# The omega technique: screened response and convergence, worked for the benzyl cation

## Model and statement

I take $n$ centres with one $\pi$ orbital each and zero overlap, and write the Hückel Hamiltonian as $H=\alpha I+\beta M$ with $\beta<0$. The real symmetric matrix $M$ has diagonal elements $h_r$ and fixed off-diagonal elements $k_{rs}$. Its real orthonormal eigenvectors have components $c_{rj}$ and eigenvalues $x_1\ge\dots\ge x_n$. Since $\beta<0$, the largest $x_j$ belong to the lowest energies. I fill the first $m$ orbitals with two electrons each, label them $i$, and label the empty ones $a$. I require an open gap, $\gamma=x_m-x_{m+1}>0$. The $\pi$ populations are

$$q_r(\mathbf h)=2\sum_{i}c_{ri}^2. \tag{1}$$

Each centre is neutral when it holds one $\pi$ electron, so its net charge is $1-q_r$. The omega technique ties the Coulomb parameters to these charges:

$$h_r=h_r^0+\omega\,(1-q_r),\qquad \omega>0. \tag{2}$$

A positive centre thus acquires a larger $h_r$ and a lower Coulomb integral $\alpha_r=\alpha+h_r\beta$. I call a solution of (1) and (2) $\mathbf h^*$, and write $\mathbf 1$ for the vector of ones. To find $\mathbf h^*$ I iterate with a mixing fraction $t$:

$$\mathbf h^{(p+1)}=(1-t)\,\mathbf h^{(p)}+t\left\{\mathbf h^0+\omega\left[\mathbf 1-\mathbf q(\mathbf h^{(p)})\right]\right\}. \tag{3}$$

Plain iteration is the case $t=1$.

The unscreened response is $\Pi_{rs}=\partial q_r/\partial h_s$, evaluated at $\mathbf h^*$ unless I say otherwise. It is the atom–atom polarisability in units of $1/\beta$, since $\partial q_r/\partial\alpha_s=\Pi_{rs}/\beta$. Its eigenvalues are $\lambda_j$, the largest being $\lambda_{\max}$.

I want three results. First, a small change of the bare parameters changes the self-consistent populations, to first order, by

$$\delta\mathbf q=\chi\,\delta\mathbf h^0,\qquad \chi=\Pi\,(I+\omega\Pi)^{-1}. \tag{4}$$

Second, plain iteration converges from every start sufficiently near $\mathbf h^*$ if

$$\omega\lambda_{\max}<1, \tag{5}$$

whereas for $\omega\lambda_{\max}>1$ it is unstable: some starts arbitrarily near $\mathbf h^*$ leave a fixed neighbourhood of it. Third, for two electrons in a bond X–Y with resonance parameter $k>0$ and a small offset $h=h_X^0-h_Y^0$,

$$D\equiv q_X-q_Y=\frac{h}{k+\omega}+O(h^3). \tag{6}$$

## Route 1: perturbation theory and the linearised map

### The unscreened response

Let $P$ be the projector on the occupied orbitals, so that $q_r=2P_{rr}$. It satisfies $P^2=P$ and $[M,P]=0$, and it depends smoothly on $\mathbf h$ while the gap is open. I change $\mathbf h$ by a small vector $\mathbf u$, which adds the diagonal matrix $U=\mathrm{diag}(u_r)$ to $M$. To first order the two conditions become

$$P\,\delta P+\delta P\,P=\delta P,\qquad [M,\delta P]+[U,P]=0.$$

In the basis of the unperturbed orbitals, the first equation makes the occupied–occupied and empty–empty blocks of $\delta P$ vanish. The $(i,a)$ element of the second reads $(x_i-x_a)\,\delta P_{ia}-U_{ia}=0$, so

$$\delta P_{ia}=\delta P_{ai}=\frac{U_{ia}}{x_i-x_a},\qquad U_{ia}=\sum_s c_{si}c_{sa}u_s.$$

Every denominator is at least $\gamma$, so degeneracies within the occupied set or within the empty set do no harm. Back in the site basis, $\delta q_r=2\,\delta P_{rr}=4\sum_{i,a}c_{ri}c_{ra}\,\delta P_{ia}$, where one factor 2 comes from spin and the other from the two off-diagonal blocks. Hence

$$\Pi_{rs}=4\sum_{i}\sum_{a}\frac{c_{ri}c_{ra}c_{si}c_{sa}}{x_i-x_a}. \tag{7}$$

This matrix is symmetric, and its quadratic form is a sum of squares with positive weights:

$$\mathbf u^{\mathsf T}\Pi\,\mathbf u=4\sum_{i,a}\frac{U_{ia}^2}{x_i-x_a}\ge0.$$

All $\lambda_j$ are therefore real and non-negative. A uniform shift has $U_{ia}=0$ by orthogonality, so $\Pi\mathbf 1=0$; by symmetry each column of $\Pi$ sums to zero, which expresses conservation of the electron number. Also $\sum_{i,a}U_{ia}^2\le\frac12\mathrm{tr}\,U^2=\frac12|\mathbf u|^2$, which gives

$$0\le\lambda_j\le 2/\gamma. \tag{8}$$

### Closing the loop

Now I change $\mathbf h^0$ and let the populations readjust. The orbitals respond to the total change of $\mathbf h$, and by (2) that change contains the feedback:

$$\delta\mathbf q=\Pi\,\delta\mathbf h,\qquad \delta\mathbf h=\delta\mathbf h^0-\omega\,\delta\mathbf q.$$

Eliminating $\delta\mathbf q$ gives $(I+\omega\Pi)\,\delta\mathbf h=\delta\mathbf h^0$. The eigenvalues $1+\omega\lambda_j$ are at least 1, so the matrix is invertible. By the implicit function theorem the solution then persists and moves smoothly with $\mathbf h^0$, and

$$\delta\mathbf h=(I+\omega\Pi)^{-1}\delta\mathbf h^0,\qquad \delta\mathbf q=\Pi\,(I+\omega\Pi)^{-1}\delta\mathbf h^0.$$

This is (4). Along each eigenvector of $\Pi$ the applied change is divided by $1+\omega\lambda_j$. The eigenvalues of $\chi$ are $\lambda_j/(1+\omega\lambda_j)$, which lie below $1/\omega$ and do not exceed $\lambda_j$.

### The iteration

I put $\mathbf h^{(p)}=\mathbf h^*+\mathbf e^{(p)}$ in (3) and subtract the fixed-point equation:

$$\mathbf e^{(p+1)}=\left[I-t\,(I+\omega\Pi)\right]\mathbf e^{(p)}+O(|\mathbf e^{(p)}|^2). \tag{9}$$

For $t=1$ the Jacobian is $-\omega\Pi$. The error component along an eigenvector with $\lambda_j>0$ changes sign at each step and is scaled by $\omega\lambda_j$. The theorem of linearised stability says that a fixed point of a continuously differentiable map attracts its neighbourhood if the spectral radius of the Jacobian is below 1, and is unstable if that radius exceeds 1. The radius here is $\omega\lambda_{\max}$, which proves (5) and the statement of instability. By (8), $\omega<\gamma/2$ is a sufficient condition for local convergence.

For general $t$ the multipliers are $1-t(1+\omega\lambda_j)$. They all lie strictly between $-1$ and $1$ when

$$0<t<\frac{2}{1+\omega\lambda_{\max}}. \tag{10}$$

Such a $t$ exists for every $\omega>0$.

Applied to the linear problem, with $\delta\mathbf h^0$ as the first guess for $\delta\mathbf h$, plain iteration builds the partial sums of

$$\delta\mathbf q=\left(\Pi-\omega\Pi^2+\omega^2\Pi^3-\cdots\right)\delta\mathbf h^0.$$

Condition (5) is the convergence condition of this geometric series. The closed form (4) remains valid when the series diverges, because I obtained it by inverting a positive definite matrix.

### Two centres

With $h_X^0=h_Y^0=0$ the self-consistent solution is $q_X=q_Y=1$. The orbitals are $(1,\pm1)/\sqrt2$ with $x=\pm k$, and (7) has a single term:

$$\Pi=\frac1{2k}\begin{pmatrix}1&-1\\-1&1\end{pmatrix}.$$

The eigenvalues are $0$ and $1/k$, the second belonging to $(1,-1)$. Screening replaces $1/k$ by $(1/k)/(1+\omega/k)=1/(k+\omega)$, so

$$\chi=\frac1{2(k+\omega)}\begin{pmatrix}1&-1\\-1&1\end{pmatrix}.$$

The perturbation $\delta\mathbf h^0=(h,0)$ gives $\delta q_X=-\delta q_Y=h/[2(k+\omega)]$. Exchanging the two centres shows that $D$ is odd in $h$, so the next term is cubic, and I have (6). For the nonpolar bond, (5) becomes $\omega<k$.

## Route 2: minimising a convex function

Here I start again from (1) and (2), and work with the sum of the occupied eigenvalues,

$$W(\mathbf h)=2\sum_i x_i.$$

By Ky Fan's maximum principle, $W$ is the maximum of $2\,\mathrm{tr}(QM)$ over all orthogonal projectors $Q$ of rank $m$. For each fixed $Q$ this trace is an affine function of $\mathbf h$. A maximum of affine functions is convex, so $W$ is convex for all $\mathbf h$, whether or not the gap is open.

### Derivatives of $W$ from a determinant

At a point with an open gap I put $\mu$ in the middle of the gap and hold it fixed. The occupied levels are those above $\mu$, so

$$W=\mathrm{tr}\,M+\sum_{j=1}^n|x_j-\mu|+(2m-n)\,\mu.$$

For real $A$ and $B$,

$$|A|-|B|=\frac1\pi\int_0^\infty\ln\frac{A^2+y^2}{B^2+y^2}\,dy,$$

since both sides vanish at $|A|=|B|$ and both have derivative 1 with respect to $|A|$. With $z=\mu+iy$, where $i$ is now the imaginary unit, the product of the factors $(x_j-\mu)^2+y^2$ is $|\det(zI-M)|^2$. I define $G=(zI-M)^{-1}$ and add $U=\mathrm{diag}(u_r)$ to $M$, with all $|u_r|<\gamma/2$ so that no level crosses $\mu$. The ratio of the new determinant to the old is $\det(I-GU)$, and therefore

$$W(\mathbf h+\mathbf u)-W(\mathbf h)=\sum_r u_r+\frac2\pi\int_0^\infty\mathrm{Re}\,\ln\det(I-GU)\,dy.$$

The norm of $G$ is $(y^2+\gamma^2/4)^{-1/2}$, so the series

$$\ln\det(I-GU)=-\sum_rG_{rr}u_r-\tfrac12\sum_{r,s}G_{rs}^2u_ru_s-\cdots$$

converges along the whole path, and its real part can be integrated term by term. For the linear term I need

$$\frac2\pi\int_0^\infty\mathrm{Re}\,G_{rr}\,dy=\sum_jc_{rj}^2\,\mathrm{sgn}(\mu-x_j)=1-q_r.$$

The coefficient of $u_r$ is thus $1-(1-q_r)$, that is, $\partial W/\partial h_r=q_r$. It follows that $\Pi$ is the Hessian of $W$, and the quadratic term gives it as

$$\Pi_{rs}=-\frac2\pi\int_0^\infty\mathrm{Re}\left[G_{rs}(\mu+iy)^2\right]dy. \tag{11}$$

As the Hessian of a convex function, $\Pi$ is symmetric and positive semidefinite.

### Self-consistency as a minimum

I define

$$\Phi(\mathbf h;\mathbf h^0)=W(\mathbf h)-\mathbf 1\cdot(\mathbf h-\mathbf h^0)+\frac{|\mathbf h-\mathbf h^0|^2}{2\omega}. \tag{12}$$

Its gradient with respect to $\mathbf h$ is

$$\mathbf g=\mathbf q(\mathbf h)-\mathbf 1+\frac{\mathbf h-\mathbf h^0}{\omega},$$

and $\mathbf g=0$ is equation (2). Since $\Phi$ is a convex function plus a positive definite quadratic, it has a single minimum, and any stationary point is that minimum. There is consequently at most one self-consistent solution with the lowest $m$ orbitals filled and an open gap. The quadratic term also gives the bounds

$$\Phi(\mathbf h)-\Phi^*\ge\frac{|\mathbf h-\mathbf h^*|^2}{2\omega},\qquad |\mathbf g|\ge\frac{|\mathbf h-\mathbf h^*|}{\omega}, \tag{13}$$

where $\Phi^*$ is the minimum value.

Let $M^0$ be the matrix with $\mathbf h^0$ on its diagonal, and $P$ the occupied projector at $\mathbf h^*$. Inserting (2) and $W=2\,\mathrm{tr}(PM^0)+\omega\sum_rq_r(1-q_r)$ in (12) gives

$$\Phi^*=2\,\mathrm{tr}(PM^0)-\frac\omega2\sum_r(1-q_r)^2.$$

So $\beta\Phi^*$ is the expectation value of the bare Hückel Hamiltonian, measured from $2m\alpha$, plus a charging energy $\frac12\omega|\beta|(1-q_r)^2$ on each centre.

### The response as a curvature

Because $\Phi$ is stationary in $\mathbf h$, the derivative of $\Phi^*$ with respect to $\mathbf h^0$ comes from the explicit dependence in (12):

$$\frac{\partial\Phi^*}{\partial h_r^0}=1-\frac{h_r^*-h_r^0}{\omega}=q_r.$$

The screened response is therefore the Hessian of $\Phi^*(\mathbf h^0)$. To find it I replace $\mathbf h^0$ by $\mathbf h^0+\mathbf d$, put $\mathbf h=\mathbf h^*+\mathbf e$, and expand to second order. The terms linear in $\mathbf e$ cancel by (2), leaving

$$\Phi=\Phi^*+\mathbf q\cdot\mathbf d+\tfrac12\,\mathbf e^{\mathsf T}\Pi\,\mathbf e+\frac{|\mathbf e-\mathbf d|^2}{2\omega}.$$

In the eigenbasis of $\Pi$ the quadratic part separates, and I complete the square in each mode:

$$\frac{\lambda_je_j^2}{2}+\frac{(e_j-d_j)^2}{2\omega}=\frac{1+\omega\lambda_j}{2\omega}\left(e_j-\frac{d_j}{1+\omega\lambda_j}\right)^2+\frac12\,\frac{\lambda_j}{1+\omega\lambda_j}\,d_j^2.$$

Minimising over $e_j$ removes the first term on the right. What remains sums to $\frac12\mathbf d^{\mathsf T}\Pi(I+\omega\Pi)^{-1}\mathbf d$, whose Hessian is the matrix $\chi$ of (4).

### The iteration as a descent

Comparing (3) with the gradient, I find $\mathbf h^{(p+1)}=\mathbf h^{(p)}-t\omega\,\mathbf g$. The iteration is steepest descent on $\Phi$ with a fixed step parameter $t\omega$. The Hessian of $\Phi$ is $\Pi+I/\omega$. If the gap stays open along a step, Taylor's theorem with the Lagrange remainder gives

$$\Phi^{(p+1)}-\Phi^{(p)}=-t\omega\;\mathbf g^{\mathsf T}\left[I-\frac t2\,(I+\omega\bar\Pi)\right]\mathbf g, \tag{14}$$

with $\bar\Pi$ taken at some point of the step. For $t=1$ the right side is $-\frac\omega2\,\mathbf g^{\mathsf T}(I-\omega\bar\Pi)\,\mathbf g$.

Suppose $\omega\lambda_{\max}<1$. By continuity there is a ball around $\mathbf h^*$ in which the gap is open and the eigenvalues of $I-\omega\bar\Pi$ exceed some $\eta>0$. By (13), and because the step vanishes at $\mathbf h^*$, a sufficiently low sublevel set of $\Phi$ lies in this ball together with every step that starts from it. Each such step lowers $\Phi$ by at least $\frac12\omega\eta|\mathbf g|^2$, so the iterates stay in the set. As $\Phi$ is bounded below, the sum of $|\mathbf g|^2$ over all steps is finite. Then $\mathbf g\to0$, and (13) gives $\mathbf h^{(p)}\to\mathbf h^*$. This proves (5). For general $t>0$ the same argument works when the bracket in (14) is positive definite at $\mathbf h^*$, which is condition (10).

Suppose instead $\omega\lambda_{\max}>1$. Up to cubic terms, $\Phi-\Phi^*$ is the sum of the parabolas $\Phi_j=\frac12(\lambda_j+1/\omega)e_j^2$. A plain step moves $e_j$ by $-(1+\omega\lambda_j)e_j$ and so multiplies $\Phi_j$ by $\omega^2\lambda_j^2$. Let $V$ be the sum of the $\Phi_j$ with $\omega\lambda_j>1$ minus the sum of the others. Then

$$V^{(p+1)}-V^{(p)}=\sum_j\left|\omega^2\lambda_j^2-1\right|\Phi_j+O(|\mathbf e|^3).$$

Where $V>0$, the growing parabolas amount to at least a fixed multiple of $|\mathbf e|^2$. In a small enough ball they outweigh the cubic remainder, and $V$ grows at each step by at least a fixed factor greater than 1. A start displaced along the eigenvector of $\lambda_{\max}$ has $V>0$, however small the displacement. Since $V$ is bounded in the ball, the iterates must leave it, which proves the instability.

### Two centres

With $\Delta=h_X-h_Y$, the upper root of the two-by-two determinant gives

$$W=h_X+h_Y+\sqrt{\Delta^2+4k^2}.$$

In (12) the sum $h_X+h_Y$ separates from $\Delta$ and stays at its bare value. The part that depends on $\Delta$ is

$$\sqrt{\Delta^2+4k^2}+\frac{(\Delta-h)^2}{4\omega}.$$

For small $\Delta$ the root is $2k+\Delta^2/(4k)$, and the minimum lies at $\Delta=kh/(k+\omega)$. Equation (2) says $\Delta=h-\omega D$, so $D=h/(k+\omega)$, which is (6).

The unexpanded $W$ tells me what "weakly polar" means. Its gradient gives $D=2\Delta/\sqrt{\Delta^2+4k^2}$. Solving this for $\Delta$ and using (2), I get

$$h=\omega D+\frac{kD}{\sqrt{1-D^2/4}}, \tag{15}$$

and inverting the series,

$$D=\frac{h}{k+\omega}-\frac{k\,h^3}{8(k+\omega)^4}+O(h^5).$$

The leading relative correction to (6) has magnitude $kh^2/[8(k+\omega)^3]$. For assumed model parameters $k$ = 1, $h$ = 0.5 and $\omega$ = 1.4, equation (6) gives $D$ = 0.2083, and the root of (15) is 0.2079.

For $h=0$ I can follow plain iteration from any start with $D\ne0$. Each step sets $\Delta=-\omega D$, so $D$ changes sign and

$$\frac1{D_{p+1}^2}=\frac{k^2}{\omega^2}\,\frac1{D_p^2}+\frac14.$$

For $\omega<k$, $D_p$ tends to zero geometrically. For $\omega>k$, the iteration approaches a cycle of period two with $D^2=4(1-k^2/\omega^2)$, whereas the self-consistent value is zero. At $\omega=k$ I find $D_p^{-2}=D_0^{-2}+p/4$, so in this borderline case the iteration converges as $p^{-1/2}$, through its nonlinear terms.

## Both routes applied to the benzyl cation

I number the ring atoms 1 to 6 and attach the exocyclic carbon 7 to atom 1. There are six $\pi$ electrons, so $m=3$. As assumed parameters of the model I take $k_{rs}=1$ on the seven bonds and zero otherwise, all $h_r^0=0$, and again $\omega$ = 1.4.

The bare characteristic polynomial is $x(x^2-1)(x^4-6x^2+7)$. The three positive roots are occupied, and the lowest empty orbital is the nonbonding one at $x=0$. Its coefficients are $2/\sqrt7$ on atom 7, $-1/\sqrt7$ on atoms 2 and 6, and $1/\sqrt7$ on atom 4. The skeleton is alternant, so by the pairing theorem the orbitals at $\pm x$ have equal squared coefficients. Completeness then makes the bare charge $1-q_r$ equal to the squared nonbonding coefficient.

I insert these charges in (2) to get a starting vector, and take ten steps of (3) with $t$ = 0.6. The residual of (2) then has Euclidean norm 3.2 × 10⁻⁶, and the gap is $\gamma$ = 0.746. With the gap open, the uniqueness result of Route 2 applies to this solution. From its orbitals I form $\Pi$ by (7) and $\chi$ by (4). The last two columns of the table give the response to a change of the Coulomb parameter of atom 7.

| Atom $r$ | Bare charge | Self-consistent charge | $\Pi_{r7}$ | $\chi_{r7}$ |
|---|---|---|---|---|
| 7 (exocyclic) | 4/7 | 0.384 | 0.602 | 0.296 |
| 1 (ipso) | 0 | 0.084 | -0.217 | -0.093 |
| 2, 6 (ortho, each) | 1/7 | 0.135 | -0.081 | -0.041 |
| 3, 5 (meta, each) | 0 | 0.054 | -0.020 | -0.025 |
| 4 (para) | 1/7 | 0.153 | -0.182 | -0.072 |

The feedback moves positive charge from the exocyclic carbon into the ring. It reduces the response of that carbon to its own Coulomb parameter to a fraction 0.49 of the unscreened value.

Route 2 gives $\Pi_{77}$ without orbital coefficients. By Cramer's rule, $G_{77}$ is the determinant of the ring block of $zI-M$ divided by the full determinant. The integral (11) then yields 0.60177, and the sum (7) yields 0.60177.

To check (4) against the nonlinear equations, I displace $\mathbf h^*$ by a small amount in both directions along the seventh column of $(I+\omega\Pi)^{-1}$. I diagonalise at each displaced point and read off from (2) the $\mathbf h^0$ for which that point is self-consistent. The central difference quotient $\delta q_7/\delta h_7^0$ is 0.2956, and $\chi_{77}$ is 0.2956.

The largest eigenvalue of $\Pi$ is $\lambda_{\max}$ = 0.837. Scaled to 1 on atom 7, its eigenvector has components -0.33 (ipso), -0.35 (ortho), 0.35 (meta) and -0.66 (para). The product $\omega\lambda_{\max}$ = 1.17 exceeds 1, so plain iteration is unstable for this model of the benzyl cation. One step of the nonlinear map multiplies a small displacement along this eigenvector by −1.17, in agreement with the multiplier $-\omega\lambda_{\max}$ of (9). Condition (10) requires $t$ below 0.921. My choice satisfies it and turns the multiplier of this mode into −0.30.

The multiplier of the $\lambda_{\max}$ mode falls most steeply as the mixing fraction grows, and it passes $-1$ at $t$ = 0.921, just short of plain iteration. The lines are the multipliers $1-t(1+\omega\lambda_j)$ of (9) for the uniform shift and for the two largest eigenvalues of $\Pi$, taken at the self-consistent solution of the benzyl cation with $\omega$ = 1.4. Those of the remaining modes lie between the outer two lines, so at my choice $t$ = 0.6 every component of a small error shrinks.

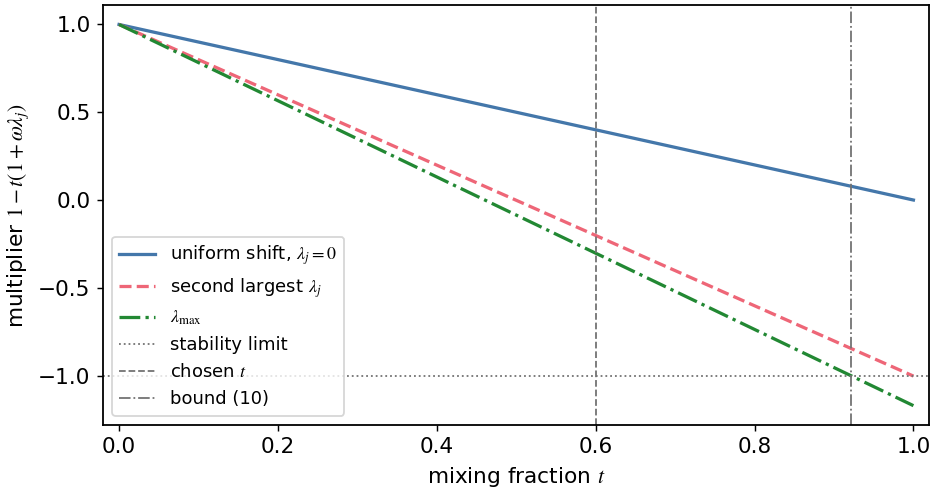

## What each route assumes

**Both routes** use zero overlap, fixed resonance parameters, and the on-site linear feedback (2) with one $\omega$ for all centres. Both take a closed shell with the lowest $m$ orbitals filled and a gap that is open at $\mathbf h^*$. In both, $\Pi$ belongs to the self-consistent matrix $M$. Equation (4) is of first order in $\delta\mathbf h^0$, and conditions (5) and (10) concern starts near $\mathbf h^*$. Both convergence proofs use a strict inequality, so the case $\omega\lambda_{\max}=1$ needs the nonlinear terms, as in the two-centre recurrence.

**Route 1** assumes that the occupied projector is a smooth function of $\mathbf h$, which the gap guarantees. It then relies on the implicit function theorem and the theorem of linearised stability, and it needs no energy function. The filling of the lowest orbitals enters through the positive denominators in (7), which make the $\lambda_j$ non-negative. The sign of $\omega$ enters through the invertibility of $I+\omega\Pi$ and the signs of the multipliers. The same steps therefore give (4) for negative $\omega$, provided that no $1+\omega\lambda_j$ vanishes, and the condition for plain iteration becomes $|\omega|\lambda_{\max}<1$. All its conclusions refer to the neighbourhood of a solution that is taken as given.

**Route 2** assumes that the self-consistency condition is the vanishing of a gradient, which (12) establishes for the feedback (2). It needs $\omega>0$ to make $\Phi$ strictly convex, and it needs the filling of the lowest orbitals for Ky Fan's principle. The gap enters in the expansion of the determinant and in the smoothness of $\Phi$ along a step. From these premises it obtains two further results: the solution with an open gap is unique, and under condition (10) the function $\Phi$ decreases at every step of an iteration that starts sufficiently near that solution.